# Valence-band maximum and the common-anion limit in Harrison's tight-binding model

Two zinc-blende semiconductors that share their anion, such as CdTe and ZnTe, have the same anion $p$ level as the starting point of their valence-band maxima. This tutorial derives the maximum from a nearest-neighbour orbital model. It then shows when the band offset between two such compounds tends to zero and what remains of it at finite polarity.

## 1. Premises and conventions

The derivation uses these premises.

1. The crystal has the zinc-blende structure. Each cation has four anion neighbours at distance $d$ in the tetrahedral directions, and each primitive cell holds one cation and one anion.
2. Each atom carries one $s$ orbital and three $p$ orbitals $p_x, p_y, p_z$. All orbitals are orthonormal, and the positive lobe of $p_i$ points along $+i$ on both kinds of atom.
3. The diagonal energies of the $p$ orbitals are the atomic term values $\varepsilon_c$ (cation) and $\varepsilon_a$ (anion), with $\varepsilon_c>\varepsilon_a$.
4. Orbitals on nearest neighbours are coupled by two-centre matrix elements. Couplings between more distant atoms are set to zero.
5. The $p$–$p$ couplings follow the scaling $V_{pp\sigma}=\eta_\sigma\hbar^2/(md^2)$ and $V_{pp\pi}=\eta_\pi\hbar^2/(md^2)$, where $m$ is the free-electron mass and $\eta_\sigma,\eta_\pi$ are dimensionless parameters common to all compounds considered.
6. The highest filled state lies at $\Gamma$, the point $\mathbf k=0$, and belongs to the lower of the two $p$ levels found below.
7. Spin-orbit coupling is set to zero.
8. At a junction, the term values of both compounds refer to one common energy zero. No interface dipole is added, and each side keeps its own bond length.

Energies are electron energies, so a higher valence-band maximum means a smaller energy cost for creating a hole. The offset between compounds 1 and 2 is defined as

$$\Delta E_v=E_v^{(1)}-E_v^{(2)} .$$

A positive $\Delta E_v$ places the valence-band maximum of compound 1 above that of compound 2.

## 2. The coupling along one bond

Let $\mathbf u$ be the unit vector from a cation to one of its anion neighbours. Choose two further unit vectors $\mathbf t$ and $\mathbf t'$ so that $\mathbf u,\mathbf t,\mathbf t'$ are mutually perpendicular. A $p$ orbital transforms like a vector, so on either atom

$$|p_i\rangle=u_i|p_u\rangle+t_i|p_t\rangle+t'_i|p_{t'}\rangle .$$

In the two-centre approximation the Hamiltonian of the bond is symmetric under rotations about $\mathbf u$ and under reflections in planes that contain $\mathbf u$. Three consequences follow:

- The orbital $p_u$ is even under the reflection $\mathbf t\to-\mathbf t$, while $p_t$ is odd. Their matrix element is therefore zero. The same argument removes the element between $p_u$ and $p_{t'}$.
- The orbitals $p_t$ and $p_{t'}$ have opposite parity under $\mathbf t\to-\mathbf t$, so their mutual element is also zero.
- A quarter turn about $\mathbf u$ carries $p_t$ into $p_{t'}$, so their two diagonal elements are equal.

Two numbers remain: $V_{pp\sigma}$ for the orbitals along the bond and $V_{pp\pi}$ for those across it. The coupling between $p_i$ on the cation and $p_j$ on the anion is

$$M_{ij}(\mathbf u)=u_iu_jV_{pp\sigma}+(t_it_j+t'_it'_j)V_{pp\pi}.$$

The three unit vectors form a complete orthonormal set, which means $u_iu_j+t_it_j+t'_it'_j=\delta_{ij}$. Hence

$$M_{ij}(\mathbf u)=u_iu_jV_{pp\sigma}+(\delta_{ij}-u_iu_j)V_{pp\pi}. \tag{1}$$

## 3. The sum over four neighbours

Form Bloch sums of each orbital over the $N$ cells of the crystal, normalised by $1/\sqrt N$. At $\mathbf k=0$ every phase factor equals 1. The matrix element between a cation Bloch sum and an anion Bloch sum is then the plain sum of the couplings from one cation to its four neighbours. Their directions are

$$\mathbf u_1=\tfrac{1}{\sqrt3}(1,1,1),\quad \mathbf u_2=\tfrac{1}{\sqrt3}(1,-1,-1),\quad \mathbf u_3=\tfrac{1}{\sqrt3}(-1,1,-1),\quad \mathbf u_4=\tfrac{1}{\sqrt3}(-1,-1,1).$$

Two sums are needed. Each Cartesian component is positive for two neighbours and negative for the other two, with equal magnitude, so

$$\sum_n \mathbf u_n=0 .$$

For the products of components, each square equals $1/3$, and the four squares add to $4/3$. Each mixed product, for example $u_xu_y$, takes the values $1/3,-1/3,-1/3,1/3$, which add to zero. Thus

$$\sum_n u_{n,i}u_{n,j}=\tfrac43\,\delta_{ij}. \tag{2}$$

The coupling between an $s$ orbital and $p_i$ is proportional to $u_i$. The first sum makes it vanish at $\Gamma$, so the $s$ and $p$ states separate there.

For the $p$ states, summing (1) with the help of (2) gives

$$\sum_nM_{ij}(\mathbf u_n)=\left[\tfrac43V_{pp\sigma}+\left(4-\tfrac43\right)V_{pp\pi}\right]\delta_{ij}=V_{xx}\,\delta_{ij},$$

$$V_{xx}=\tfrac43\left(V_{pp\sigma}+2V_{pp\pi}\right). \tag{3}$$

The factor $\delta_{ij}$ shows that $p_x$ on the cations couples to $p_x$ on the anions and to no other $p$ orbital of the anions. The same holds for $y$ and $z$. The six-dimensional $p$ problem has therefore become three identical two-dimensional problems.

With the scaling of premise 5, equation (3) becomes

$$V_{xx}=\eta\,\frac{\hbar^2}{md^2},\qquad \eta=\tfrac43(\eta_\sigma+2\eta_\pi). \tag{4}$$

Two assumed parameter sets will be carried through the calculation:

| Set | $\eta_\sigma$ (assumed) | $\eta_\pi$ (assumed) | $\eta$ from (4) |
|---|---:|---:|---:|
| A | 3.24 | −0.81 | 2.16 |
| B | 2.22 | −0.63 | 1.28 |

The two terms in (4) have opposite signs in both sets. The coupling $V_{xx}$ is what remains after the $\pi$ part has been subtracted from the $\sigma$ part.

## 4. The valence-band maximum

For each Cartesian direction, the Hamiltonian in the order (cation, anion) is

$$H=\begin{pmatrix}\varepsilon_c&V_{xx}\\V_{xx}&\varepsilon_a\end{pmatrix}.$$

Its eigenvalues obey

$$(\varepsilon_c-E)(\varepsilon_a-E)-V_{xx}^2=0 .$$

Expanding this gives a quadratic equation,

$$E^2-(\varepsilon_c+\varepsilon_a)E+\varepsilon_c\varepsilon_a-V_{xx}^2=0 .$$

One quarter of its discriminant is

$$\frac{(\varepsilon_c+\varepsilon_a)^2}{4}-\varepsilon_c\varepsilon_a+V_{xx}^2=\left(\frac{\varepsilon_c-\varepsilon_a}{2}\right)^2+V_{xx}^2 .$$

By premise 6 the valence-band maximum is the lower root:

$$\boxed{E_v=\frac{\varepsilon_c+\varepsilon_a}{2}-\sqrt{\left(\frac{\varepsilon_c-\varepsilon_a}{2}\right)^2+V_{xx}^2}} \tag{5}$$

The level is threefold degenerate, apart from spin, because the $x$, $y$ and $z$ problems are identical. The sign of $V_{xx}$ does not affect the energy, since the coupling enters as a square.

## 5. Depth below the anion level

Equation (5) places the band edge relative to the mean of two atomic levels. For the common-anion problem it is more useful to measure from the anion level. Define

$$D=\varepsilon_c-\varepsilon_a>0,\qquad R=\sqrt{D^2/4+V_{xx}^2},\qquad \delta=R-\frac D2 .$$

The mean level is $\varepsilon_a+D/2$. Equation (5) then reads

$$E_v=\varepsilon_a-\delta . \tag{6}$$

For nonzero $V_{xx}$ the depth $\delta$ is positive, because $R>D/2$. The coupling to the higher cation level pushes the valence-band maximum below the anion level.

Multiplying and dividing $\delta$ by $R+D/2$ gives

$$\delta=\frac{R^2-D^2/4}{R+D/2}=\frac{V_{xx}^2}{R+D/2}. \tag{7}$$

Since $R+D/2=D+\delta$, this is the same as

$$\delta\,(D+\delta)=V_{xx}^2 . \tag{8}$$

Equation (8) will supply the error of the large-polarity formula without any series expansion.

### Polarity and orbital weight

Define the $p$ polarity

$$\alpha_p=\frac{D/2}{R}=\frac{D}{\sqrt{D^2+4V_{xx}^2}} .$$

For nonzero coupling it lies between 0 and 1. To find its meaning, write the lower eigenstate with amplitudes $a_c$ and $a_a$ on cation and anion. The second row of the eigenvalue equation is

$$V_{xx}a_c+(\varepsilon_a-E_v)a_a=0 .$$

With $\varepsilon_a-E_v=\delta$, the amplitude ratio is $a_c/a_a=-\delta/V_{xx}$. The anion weight is

$$w_a=\frac{1}{1+\delta^2/V_{xx}^2}=\frac{V_{xx}^2}{V_{xx}^2+\delta^2}.$$

Insert (8) for $V_{xx}^2$ and cancel one factor $\delta$:

$$w_a=\frac{D+\delta}{D+2\delta}=\frac{R+D/2}{2R}=\frac{1+\alpha_p}{2}. \tag{9}$$

The cation weight is $(1-\alpha_p)/2$. The valence-band maximum therefore has more than half of its weight on the anion.

### Response to the term values and to the bond length

Differentiating (5) at fixed $V_{xx}$ gives

$$\frac{\partial E_v}{\partial\varepsilon_a}=\frac{1+\alpha_p}{2},\qquad \frac{\partial E_v}{\partial\varepsilon_c}=\frac{1-\alpha_p}{2}. \tag{10}$$

These derivatives are the orbital weights. A change of the anion term moves the band edge by more than half of that change, and a change of the cation term moves it by less than half, as long as $D$ stays positive. This is the first part of the common-anion argument: replacing the cation acts on the smaller component of the state.

A different cation can also change the bond length. From (4), $d\,(\mathrm dV_{xx}/\mathrm dd)=-2V_{xx}$. At fixed term values,

$$d\,\frac{\partial E_v}{\partial d}=-\frac{V_{xx}}{R}\,(-2V_{xx})=\frac{2V_{xx}^2}{R}>0 . \tag{11}$$

A longer bond weakens the coupling and raises the valence-band maximum towards the anion level.

## 6. The large-polarity limit

Large polarity means $|V_{xx}|/D\to0$, for which $\alpha_p\to1$. In the denominator of (7), $R$ then approaches $D/2$ in the sense that $R/(D/2)\to1$, so $R+D/2$ may be replaced by $D$ at leading order:

$$E_v\simeq\varepsilon_a-\frac{V_{xx}^2}{\varepsilon_c-\varepsilon_a}. \tag{12}$$

This is second-order perturbation theory for an anion level that is repelled by one cation level at distance $D$. Expanding the square root one order further gives

$$\delta=\frac{V_{xx}^2}{D}-\frac{V_{xx}^4}{D^3}+\dots$$

The error of (12) can also be stated in closed form. Divide (8) by $D\delta$:

$$\frac{V_{xx}^2/D}{\delta}=1+\frac{\delta}{D}. \tag{13}$$

The leading-order depth is too large by the fraction $\delta/D$. Using $\delta=R(1-\alpha_p)$ and $D=2R\alpha_p$, this fraction becomes

$$\frac{\delta}{D}=\frac{1-\alpha_p}{2\alpha_p},$$

so the polarity alone determines the relative error.

Equation (8) also encloses the depth. From $\delta>0$ follows $\delta<V_{xx}^2/D$. Inserting this upper bound into $\delta=V_{xx}^2/(D+\delta)$ gives a lower bound. Together,

$$\frac{DV_{xx}^2}{D^2+V_{xx}^2}<\delta<\frac{V_{xx}^2}{D}. \tag{14}$$

## 7. The common-anion rule

Apply (6) to both sides of a junction. By premise 8 the energies can be subtracted directly:

$$\Delta E_v=\left(\varepsilon_a^{(1)}-\varepsilon_a^{(2)}\right)+\left(\delta_2-\delta_1\right). \tag{15}$$

The first bracket contains the anion levels and the second the cation-induced depths. If both compounds have the same anion, premise 3 assigns them the same $\varepsilon_a$, and the first bracket vanishes:

$$\boxed{\Delta E_v=\delta_2-\delta_1\qquad\text{(common anion)}} \tag{16}$$

Both depths are positive, so the magnitude of their difference is smaller than the larger of the two. With (14),

$$|\Delta E_v|<\max\left(\frac{V_1^2}{D_1},\frac{V_2^2}{D_2}\right), \tag{17}$$

where $V_1$ and $V_2$ are the values of $V_{xx}$ in the two compounds.

Now let $|V_{xx}|/D\to0$ on both sides while either $V_{xx}$ or $D$ stays bounded. Writing $V_{xx}^2/D$ as $|V_{xx}|\,(|V_{xx}|/D)$ in the first case and as $D\,(V_{xx}/D)^2$ in the second shows that it tends to zero. By (17) the offset then tends to zero as well. This is the common-anion rule: **in the large-polarity limit, compounds with the same anion have the same valence-band maximum.** For different anions, (15) tends instead to the difference of the anion $p$ levels.

At finite polarity the rule leaves a remainder. Its leading-order form follows from (12) and (4):

$$\Delta E_v\simeq\frac{V_2^2}{D_2}-\frac{V_1^2}{D_1}=\eta^2\left(\frac{\hbar^2}{m}\right)^2\left[\frac{1}{D_2d_2^4}-\frac{1}{D_1d_1^4}\right]. \tag{18}$$

The fourth power of the bond length comes from squaring a coupling that scales as $d^{-2}$. For equal $D$, the compound with the longer bond has the higher valence-band maximum, in agreement with (11).

## 8. Numerical illustration: a model CdTe/ZnTe junction

Consider a model pair of the CdTe/ZnTe kind. Compound 1 is the CdTe-like side and compound 2 the ZnTe-like side. All material parameters in the following table are assumed, so the resulting energies belong to the model and not to the real compounds.

| Assumed parameter | 1 (CdTe-like) | 2 (ZnTe-like) |
|---|---:|---:|
| $\varepsilon_a$ (eV) | −9.5 | −9.5 |
| $\varepsilon_c$ (eV) | −3.3 | −3.5 |
| $d$ (Å) | 2.8 | 2.6 |

**Step 1: level separations.** Subtracting the anion term from the cation term gives $D_1$ = 6.20 eV and $D_2$ = 6 eV.

**Step 2: couplings.** The constant in (4) is $\hbar^2/m$ = 7.62 eV Å². Dividing it by $d^2$ and multiplying by $\eta$ gives $V_{xx}$.

**Step 3: band edges.** Equations (5) to (7) give the remaining entries:

| Quantity | A, side 1 | A, side 2 | B, side 1 | B, side 2 |
|---|---:|---:|---:|---:|
| $V_{xx}$ (eV) | 2.10 | 2.43 | 1.24 | 1.44 |
| $\alpha_p$ | 0.828 | 0.776 | 0.928 | 0.901 |
| $\delta$ (eV) | 0.644 | 0.864 | 0.240 | 0.329 |
| $V_{xx}^2/D$ (eV) | 0.711 | 0.988 | 0.250 | 0.347 |
| $E_v$ (eV) | -10.144 | -10.364 | -9.740 | -9.829 |

**Step 4: offsets.** Equation (16) uses the closed-form depths, and (18) uses the leading-order depths:

| Set | $\Delta E_v$ from (16) (eV) | $\Delta E_v$ from (18) (eV) |
|---|---:|---:|
| A | 0.220 | 0.277 |
| B | 0.0886 | 0.0973 |

The offset is positive for both sets: the model places the valence-band maximum of the CdTe-like side above that of the ZnTe-like side. The leading-order formula gives the larger offset in both cases. Set B, with its smaller $\eta$, has the higher polarity on each side and the smaller offset, so it lies closer to the common-anion limit.

The coupling parameter $\eta$ is varied in the plot of the offsets from (16) and (18), with $D_1$ = 6.20 eV, $D_2$ = 6 eV, $d_1$ = 2.8 Å and $d_2$ = 2.6 Å held fixed. Both curves go to zero as $\eta\to0$, which is the common-anion limit. With growing $\eta$ the offset increases, and the leading-order formula overestimates it more and more.

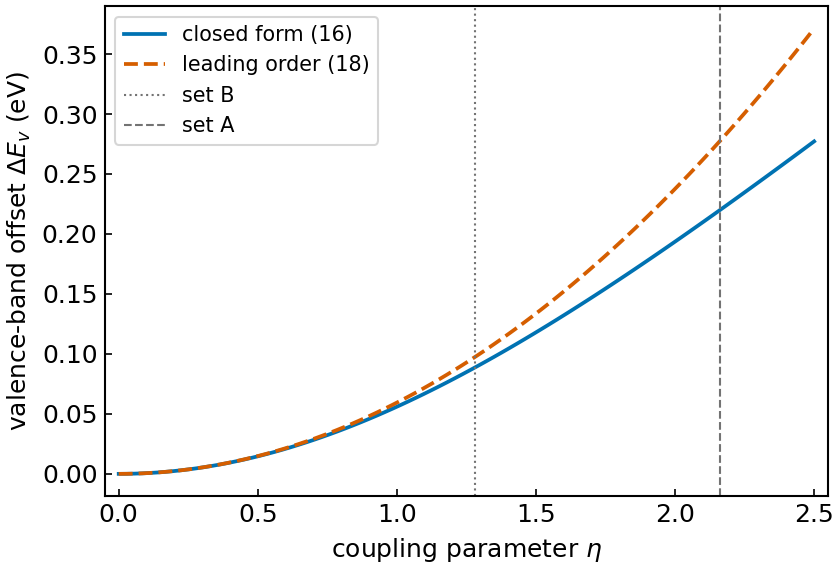

**Step 5: origin of the remainder.** The offset for set A can be split by introducing an intermediate compound with the cation term of side 2 and the bond length of side 1. Going from side 1 to this compound changes the cation term and lowers $E_v$ by 0.0176 eV. Going on to side 2 shortens the bond and lowers $E_v$ by a further 0.202 eV. The two parts add to the offset of 0.220 eV. Along this path the bond-length change contributes the larger part of the departure from the common-anion rule.